Optical intersite spin transfer on two sites

The statement. Two sites A and B lie a distance a apart. For each spin s the site energies differ by the offset d_s = ε_Bs − ε_As, and the hopping is t. The gap is then W_s = √(d_s² + 4t²), and the transition dipole is e a t/W_s. In a spin channel that holds one electron, excitation with the Rabi probability P_s moves P_s d_s/W_s electrons from A to B on average. The local moments change at fixed total spin.

1. At "two sites": the premises

(a) Geometry. Each site is fixed in space and carries one orbital. The orbitals |A⟩ and |B⟩ are orthonormal and the same for both spins. The position x along the bond is diagonal in them, with the value −a/2 on A and +a/2 on B. With the projector Π = |B⟩⟨B|, whose expectation value is the occupation of B, this reads

x = a (Π − ½).   (1)

(b) Spin. The magnetisation is collinear, and s is ↑ (majority) or ↓ (minority) along a fixed axis. No term of the Hamiltonian connects ↑ with ↓. In particular, the model has no spin–orbit coupling and no coupling to the magnetic field of the light.

(c) Dynamics. The electrons occupy Kohn–Sham orbitals. Without light the Hamiltonian for spin s is

h_s = ε_As |A⟩⟨A| + ε_Bs |B⟩⟨B| − t (|A⟩⟨B| + |B⟩⟨A|).   (2)

The site energies include the Hartree and exchange-correlation potentials, which are frozen at their initial values. The hopping is real, nonzero and the same for both spins. Reversing the sign of |B⟩ reverses the sign of t, so we choose t > 0. The pair is closed: it exchanges no electrons with its surroundings and has no relaxation.

(d) Light. The electron has charge −e, with e > 0. Time is written τ, since t is taken. A uniform electric field E(τ), counted positive from A to B, acts during 0 ≤ τ ≤ T and adds the potential energy e E(τ) x.

(e) Initial state. Before the pulse the state is a determinant of eigenstates of h↑ and h↓. In each channel the lower level has the occupation f₁ and the upper level f₂. Each is 0 or 1, and f₁ ≥ f₂.

A sixth premise enters in comment 5, where P_s is calculated.

2. At "for each spin": why there are two offsets

Write the energies of site i as ε_i↑ = ε_i − X_i/2 and ε_i↓ = ε_i + X_i/2. This defines the spin-averaged energy ε_i and the exchange splitting X_i. Subtracting A from B gives

d↑ = ε_B − ε_A − (X_B − X_A)/2,
d↓ = ε_B − ε_A + (X_B − X_A)/2.

The two offsets therefore differ when the sites have different exchange splittings. By (b) no electron passes from one channel to the other, and by (c) the motion in one channel leaves the potential of the other unchanged. The problem separates into two independent 2 × 2 problems. The index s is dropped wherever a single channel is meant.

3. At "the gap": the levels and where they sit

Remove the mean site energy ε̄ = (ε_As + ε_Bs)/2 from (2). In the basis (A, B), with matrices written row by row, what remains is

h − ε̄ = [ −d/2, −t ; −t, d/2 ].

The square of this matrix is (d²/4 + t²) times the unit matrix, because the off-diagonal products cancel. Its trace is zero, so its two eigenvalues are opposite. The levels are

ε₁ = ε̄ − W/2,   ε₂ = ε̄ + W/2,   W = √(d² + 4t²).   (3)

Since (d/W)² + (2t/W)² = 1 and t > 0, there is one angle θ between 0 and π with

cos θ = d/W,   sin θ = 2t/W.   (4)

In terms of it, h − ε̄ = −(W/2) [ cos θ, sin θ ; sin θ, −cos θ ]. The eigenstates are

|1⟩ = cos(θ/2) |A⟩ + sin(θ/2) |B⟩,
|2⟩ = −sin(θ/2) |A⟩ + cos(θ/2) |B⟩.   (5)

To verify the first, apply the bracketed matrix to it. The A component becomes cos θ cos(θ/2) + sin θ sin(θ/2) = cos(θ/2), and the B component becomes sin θ cos(θ/2) − cos θ sin(θ/2) = sin(θ/2). The vector is reproduced, so its energy is ε̄ − W/2. The state |2⟩ is orthogonal to it and is therefore the other eigenstate.

The matrix elements of Π are products of the B components in (5). The half-angle formulas and (4) turn them into

Π₁₁ = sin²(θ/2) = ½ (1 − d/W),
Π₂₂ = cos²(θ/2) = ½ (1 + d/W),
Π₁₂ = Π₂₁ = sin(θ/2) cos(θ/2) = t/W.   (6)

For d > 0 the lower level has most of its weight on A and the upper level most of its weight on B. Lifting an electron from one to the other raises the occupation of B by Π₂₂ − Π₁₁ = d/W. This is less than one electron, because both levels are shared between the sites.

The Hellmann–Feynman theorem gives the same difference without eigenvectors. The derivative of h with respect to ε_Bs is Π, so the weight of a level on B is the derivative of its energy with respect to ε_Bs. Hence Π₂₂ − Π₁₁ = ∂W/∂d = d/W.

4. At "the transition dipole": there are three matrix elements

Insert (6) into (1):

x₁₁ = −a d/(2W),   x₂₂ = +a d/(2W),   x₁₂ = a t/W.   (7)

The dipole operator is −e x, so the magnitude of the transition dipole is

D = e a t/W.   (8)

The sign of the off-diagonal element depends on the phases chosen in (5), and its magnitude does not. By premise (a) the element ⟨A|x|B⟩ vanishes. The whole of D therefore comes from the mixing of the two orbitals by the hopping, and at fixed nonzero d it tends to zero with t.

The diagonal elements in (7) are the mean positions of the electron in the two levels. They differ by a d/W, which is the bond length times the transfer per excitation. A pair that transfers charge thus has different permanent dipoles in its two levels, and the field couples to these as well as to D.

5. At "the Rabi probability": the permanent dipoles included

Take the rectangular pulse E(τ) = E₀ cos ωτ for 0 ≤ τ ≤ T, with E₀ > 0. Write an orbital as exp(−iε̄τ/ħ) (c₁|1⟩ + c₂|2⟩), and define

Ω₀ = D E₀/ħ,   β = e a E₀ d/(W ħω),   Δ = W/ħ − ω.   (9)

With (3) and (7) the time-dependent Kohn–Sham equation becomes

iħ dc₁/dτ = −½ (W + βħω cos ωτ) c₁ + ħΩ₀ cos ωτ c₂,
iħ dc₂/dτ = +½ (W + βħω cos ωτ) c₂ + ħΩ₀ cos ωτ c₁.   (10)

The transition dipole couples the levels, and the permanent dipoles modulate their separation with the amplitude βħω. A change of phases removes the modulation from the diagonal. Put

φ(τ) = ωτ + β sin ωτ,   c₁ = b₁ exp(iφ/2),   c₂ = b₂ exp(−iφ/2).

The populations are unaffected, since |b₁| = |c₁| and |b₂| = |c₂|. Differentiating the phase factors produces terms in ħ dφ/dτ = ħω + βħω cos ωτ. These cancel the modulation and replace W by W − ħω:

i db₁/dτ = −(Δ/2) b₁ + Ω₀ cos ωτ exp(−iφ) b₂,
i db₂/dτ = +(Δ/2) b₂ + Ω₀ cos ωτ exp(+iφ) b₁.   (11)

Equations (11) are equivalent to (10). The sixth premise is now added.

(f) Rotating-wave approximation. We take Ω₀ ≪ ω and |Δ| ≪ ω, and replace the periodic coupling in (11) by its mean over one optical cycle.

To find the mean, put y = ωτ and split the coupling into two factors:

cos y exp(−iφ) = ½ [1 + exp(−2iy)] exp(−iβ sin y).

The Jacobi–Anger expansion gives exp(−iβ sin y) = Σₙ Jₙ(β) exp(−iny), where Jₙ is the Bessel function of integer order n. The terms of the product that do not depend on y come from n = 0 and n = −2. With J₋₂ = J₂ and the recurrence J₀ + J₂ = 2J₁/β, the mean is J₁(β)/β. It is real, so both couplings in (11) take the same value Ω/2, with

Ω = Ω₀ · 2J₁(β)/β = Ω₀ (1 − β²/8 + …).   (12)

To first order in the field the Rabi frequency is thus D E₀/ħ, and the permanent dipoles enter Ω at third order.

The equations now have constant coefficients. For the column b = (b₁, b₂) they read i db/dτ = ½ M b, with M = [ −Δ, Ω ; Ω, Δ ]. The square of M is Λ² times the unit matrix, where Λ = √(Ω² + Δ²). The even and odd powers in the exponential series can therefore be summed separately:

exp(−iMτ/2) = cos(Λτ/2) − i (M/Λ) sin(Λτ/2).

An electron that starts in the lower level has b = (1, 0) at τ = 0. At later times

b₁ = cos(Λτ/2) + i (Δ/Λ) sin(Λτ/2),   b₂ = −i (Ω/Λ) sin(Λτ/2).

The probability of finding it in the upper level at the end of the pulse is

P = |b₂(T)|² = (Ω²/Λ²) sin²(ΛT/2).   (13)

On resonance, Δ = 0, this is sin²(ΩT/2), which first reaches 1 at |Ω|T = π. Off resonance it cannot exceed Ω²/(Ω² + Δ²). Each spin has its own W, D and Δ, and hence its own probability P_s.

6. At "on average": what is averaged away

For an orbital with the amplitudes c₁ and c₂, the occupation of B is

n_B = |c₁|² Π₁₁ + |c₂|² Π₂₂ + 2 Π₁₂ Re(c₁* c₂).   (14)

After the pulse the populations stay at 1 − P and P. The relative phase runs at the gap frequency, so that

c₁* c₂ = √(P(1 − P)) exp[−iW(τ − T)/ħ − iγ],

where γ is a constant set by the pulse. Insert this and (6) into (14), and subtract the initial occupation Π₁₁. The population terms give (1 − P)Π₁₁ + PΠ₂₂ − Π₁₁ = P d/W, and the whole change is

δn_B(τ) = P d/W + (2t/W) √(P(1 − P)) cos[W(τ − T)/ħ + γ].   (15)

The cosine integrates to zero over one period 2πħ/W. With a bar-free symbol q for the mean of δn_B over that period,

q = P d/W.   (16)

"On average" thus has two layers. The occupation n_B is a quantum expectation value, and q is the time average of its change after the pulse. The second term of (15) is charge swinging along the bond, and in the closed pair it does not decay.

The swing can exceed the mean. Comparing squares, its amplitude is larger than |q| when 4t² P(1 − P) > d² P². For nonzero P this is the condition P < 4t²/W². In that range δn_B changes sign during each period.

The steps from (14) to (16) used neither the shape of the pulse nor premise (f). Equation (16) holds for any pulse under (a) to (e), provided P is the transition probability which that pulse produces. The direction of the mean transfer is set by the sign of d: it goes from the site of lower energy to the site of higher energy.

7. At "holds one electron": the occupation factor

Let U be the 2 × 2 matrix that propagates the amplitudes (c₁, c₂) from time 0 to time τ. It is unitary, because the Hamiltonian is Hermitian. All occupied orbitals of a channel evolve with the same U, so the one-particle density matrix is ρ(τ) = U ρ(0) U†. By (e) its initial value can be written as

ρ(0) = f₁ |1⟩⟨1| + f₂ |2⟩⟨2| = f₂ · 1 + (f₁ − f₂) |1⟩⟨1|,

where 1 in the first term of the last form is the unit matrix. That term does not change, since U U† = 1. The second term is f₁ − f₂ times the density matrix of the single electron followed in comments 5 and 6. Every change of occupation is therefore the one-electron change multiplied by f₁ − f₂. With the spin index restored, the mean transfer is

q_s = (f₁s − f₂s) P_s d_s/W_s.   (17)

A channel with one electron has f₁ − f₂ = 1, and (17) reduces to (16). An empty channel contributes nothing. A full channel has ρ equal to the unit matrix at all times, so each site keeps one electron of that spin whatever the gap and the field. This is Pauli blocking: the upward transition of one orbital is compensated by the downward transition of the other.

8. At "fixed total spin": what is conserved, and why

Return to the site basis, where an orbital has the amplitudes ψ_A and ψ_B. The equation for the second is

iħ dψ_B/dτ = V_B(τ) ψ_B − t ψ_A,

where the real number V_B(τ) contains the site energy and the potential of the field. In d|ψ_B|²/dτ = 2 Re(ψ_B* dψ_B/dτ) the term with V_B is purely imaginary and drops out. The same step for A then gives

d|ψ_B|²/dτ = (2t/ħ) Im(ψ_A* ψ_B) = −d|ψ_A|²/dτ.   (18)

What B gains, A loses. Summing over the occupied orbitals shows that the number N_s = n_As + n_Bs is constant for each spin separately. So is the spin projection

S_z = (ħ/2) (N↑ − N↓).

The site potentials do not appear in (18). This conservation law therefore also holds when the Hartree and exchange-correlation potentials follow the density in time, provided they remain real, local to the sites and collinear.

"Total spin" in the statement means this projection. When the majority channel is full, the magnitude of the spin of the determinant is fixed as well. The raising operator S₊ turns a ↓ electron into a ↑ electron on the same site, and it gives zero when both ↑ orbitals are occupied. The identity S² = S₋S₊ + S_z(S_z + ħ) then shows that S² has the constant value S_z(S_z + ħ).

9. At "the local moments change": the signs

Let μB be the Bohr magneton, take the electron g factor as 2, and count moments positive along the moment of a majority electron. The spin moment of site i is then

m_i = μB (n_i↑ − n_i↓).

On average, channel s adds q_s electrons to B and by (18) removes as many from A. The mean changes of the moments are

δm_B = μB (q↑ − q↓),   δm_A = −δm_B,   (19)

with q_s from (17). The mean change of the charge on B is −e (q↑ + q↓). Charge transfer is the sum of the two channels and moment transfer is their difference. If the channels have equal offsets and equal occupations, then q↑ = q↓ and the light moves charge without moving any moment. The field couples to both spins in the same way, so the selection of a spin comes from the initial state, through unequal offsets or unequal occupations.

Now take a full majority channel and one minority electron. Then q↑ = 0 and n_A↑ = n_B↑ = 1. Since n_A↓ + n_B↓ = 1, the moments are m_A = μB n_B↓ and m_B = μB n_A↓. Equations (6) and (16) give their time averages after the pulse:

m_A = (μB/2) [1 − (1 − 2P↓) d↓/W↓],
m_B = (μB/2) [1 + (1 − 2P↓) d↓/W↓].   (20)

Setting P↓ = 0 gives the initial moments, and P↓ = 1 interchanges them. Their sum is μB for every P↓. For d↓ > 0, the site that gives up minority electrons gains moment, and the site that receives them loses the same amount.

10. At "excitation": the order in the field

By (1) the light adds v(τ)Π to the Hamiltonian, with v = e a E, together with a multiple of the unit matrix that changes no occupation. Measure phases relative to the unperturbed lower level. To zeroth order c₁ = 1 and c₂ = 0. To first order

iħ dc₂/dτ = W c₂ + (t/W) v(τ).

With the integrating factor exp(iWτ/ħ) the solution is

c₂(τ) = −(i/ħ) (t/W) ∫₀^τ v(τ′) exp[−iW(τ − τ′)/ħ] dτ′.   (21)

The populations in (14) change at second order, so the first-order change of n_B is 2(t/W) Re c₂. Including the occupation factor of comment 7, it equals

−(2/ħ) (f₁ − f₂) (t/W)² ∫₀^τ sin[W(τ − τ′)/ħ] v(τ′) dτ′.   (22)

This is a convolution of v with a retarded kernel. Multiply the kernel by exp(iωσ) and integrate over the delay σ = τ − τ′ from 0 to ∞, giving ω a positive imaginary part. The integral of sin(Wσ/ħ) exp(iωσ) is ħW/(W² − ħ²ω²). The Kohn–Sham response function of the channel is therefore

χ(ω) = (f₁ − f₂) 2t² / [W (ħ²ω² − W²)].   (23)

For one electron its static value is −2t²/W³. This equals ∂Π₁₁/∂d from (6), as it must, because a static v adds to the offset. With the potentials frozen, the linear magnetic response to the electric field is δm_B(ω) = μB [χ↑(ω) − χ↓(ω)] v(ω).

For τ > T the upper limit in (22) can be replaced by T. The expression is then a sinusoid in τ of frequency W/ħ, with zero mean. Linear response thus contains the swing in (15) and no mean transfer. The mean transfer starts at second order, through P = |c₂(T)|². From (21), to that order and for one electron,

q = (e a/ħ)² (t/W)² (d/W) |∫₀^T E(τ) exp(iWτ/ħ) dτ|².   (24)

11. At "d_s/W_s": its competition with the dipole

The transfer per excitation and the transition dipole are tied together by (4) and (8):

(d/W)² + (2D/(e a))² = 1.   (25)

A symmetric pair, d = 0, has the largest dipole, e a/2, and no mean transfer. As d/W approaches 1, each excitation moves nearly a whole electron, while the dipole that drives the excitation goes to zero.

Compare pairs with the same gap and bond length under the same weak pulse, and put r = d/W with 0 ≤ r < 1. Then (t/W)² = (1 − r²)/4, and (24) is proportional to r (1 − r²)/4. The derivative (1 − 3r²)/4 vanishes at r = 1/√3. The function is zero at both ends of the interval, so this is its maximum, with the value 1/(6√3). At second order in the field the mean transfer is greatest for d = W/√3, that is, for d = √2 t.

12. In numbers: minority transfer from Ni to Fe in a model FeNi pair

Let A stand for a Ni site and B for an Fe site. The parameters of the pair are assumed: a bond length a = 0.25 nm, a hopping t = 0.5 eV and a minority offset d↓ = 1.2 eV, with the Fe level above the Ni level. The occupations are assumed too: the majority channel is full and the minority channel holds one electron. All the results below belong to this model. By comment 7 the majority channel is blocked, so its offset is not needed.

The light has the photon energy ħω = 1.55 eV and the amplitude E₀ = 0.2 V/nm along the bond. The rectangular pulse lasts 10 optical cycles, so that T = 26.7 fs.

Levels and dipole. Equation (3) gives W↓ = 1.562 eV, and the transfer per excitation is d↓/W↓ = 0.768. By (6) the minority electron starts with the weight 0.884 on Ni and 0.116 on Fe. Equation (8) gives the transition dipole D = e × 0.0800 nm.

Excitation. Equations (9) give ħΩ₀ = 16.0 meV, ħΔ = 12.0 meV and β = 0.0248. The ratios that enter premise (f) are Ω₀/ω = 0.0103 and Δ/ω = 0.00777, both below 1/50. The Bessel factor in (12) is 0.99992, and ħΛ = 20.0 meV. With ΛT/2 = 0.406 rad, equation (13) gives

P↓ = 0.0996.

This value can be checked without premise (f). By Floquet's theorem, the equation of motion during the pulse has two orthonormal solutions of the form exp(−iλτ/ħ) Σₙ uₙ exp(inωτ), where each uₙ has an A and a B component. Equating harmonics gives

λ uₙ = (h + nħω) uₙ + (e E₀/2) x (uₙ₋₁ + uₙ₊₁).

Keeping n = −4 to 3 makes this a 16 × 16 eigenvalue problem. Its two central eigenvalues differ by δλ = 20.1 meV. At τ = 0 the state |1⟩ has the weight p = 0.799 in the solution with the lower of them, and 1 − p in the other. After a whole number of cycles each solution has returned to its initial value apart from the factor exp(−iλT/ħ). The probability of having left |1⟩ is then 4p(1 − p) sin²(δλ T/(2ħ)) = 0.100, which agrees with the Rabi value to within 2 percent.

Transfer. With the Rabi value of P↓, equation (16) gives the mean number of minority electrons moved from Ni to Fe:

q↓ = 0.0765.

By (15) the occupation of the Fe site swings about its new mean with the amplitude 0.192 and the period 2.65 fs. The amplitude exceeds q↓, because P↓ lies below 4t²/W↓² = 0.410.

Moments. By (20) the mean moment of the Ni site rises from 0.116 μB to 0.192 μB, and that of the Fe site falls from 0.884 μB to 0.808 μB. The pulse has shifted 0.076 μB from Fe to Ni by moving minority electrons from Ni to Fe, and the moment of the pair is 1 μB before, during and after it.

The Rabi result for the mean transfer, from (13) and (16), is compared in the figure with the second-order result (24), for pairs that differ in d↓/W↓ but share the gap of 1.562 eV, the bond length of 0.25 nm and the pulse above, with E₀ = 0.2 V/nm. Both curves vanish for the symmetric pair and again where the transition dipole goes to zero, and the Rabi curve lies slightly below the second-order one, which peaks at d↓/W↓ = 1/√3. The model FeNi pair, at 0.768, lies beyond the maximum, where the loss of dipole outweighs the gain in transfer per excitation.

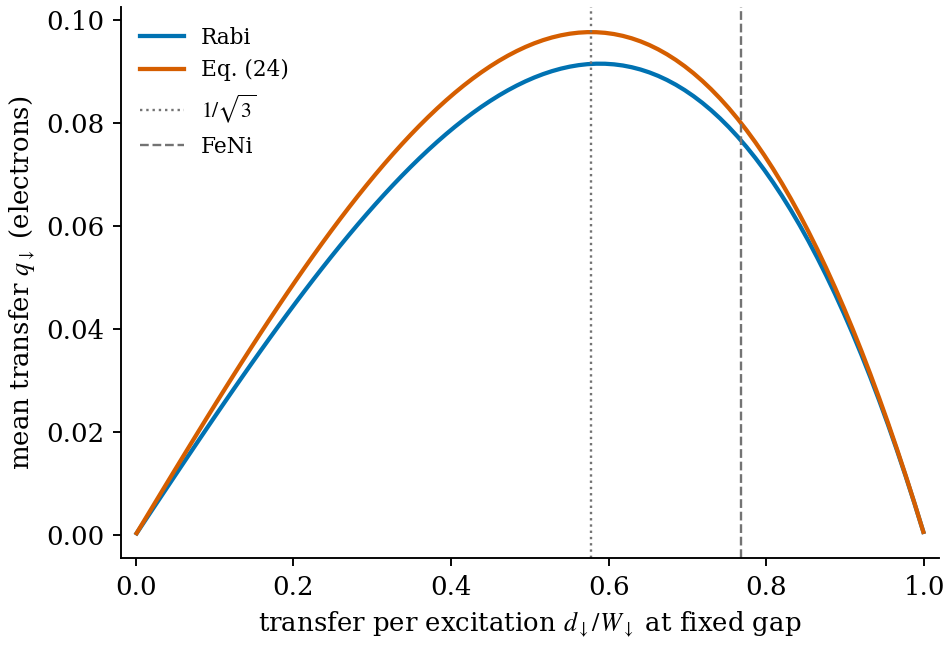

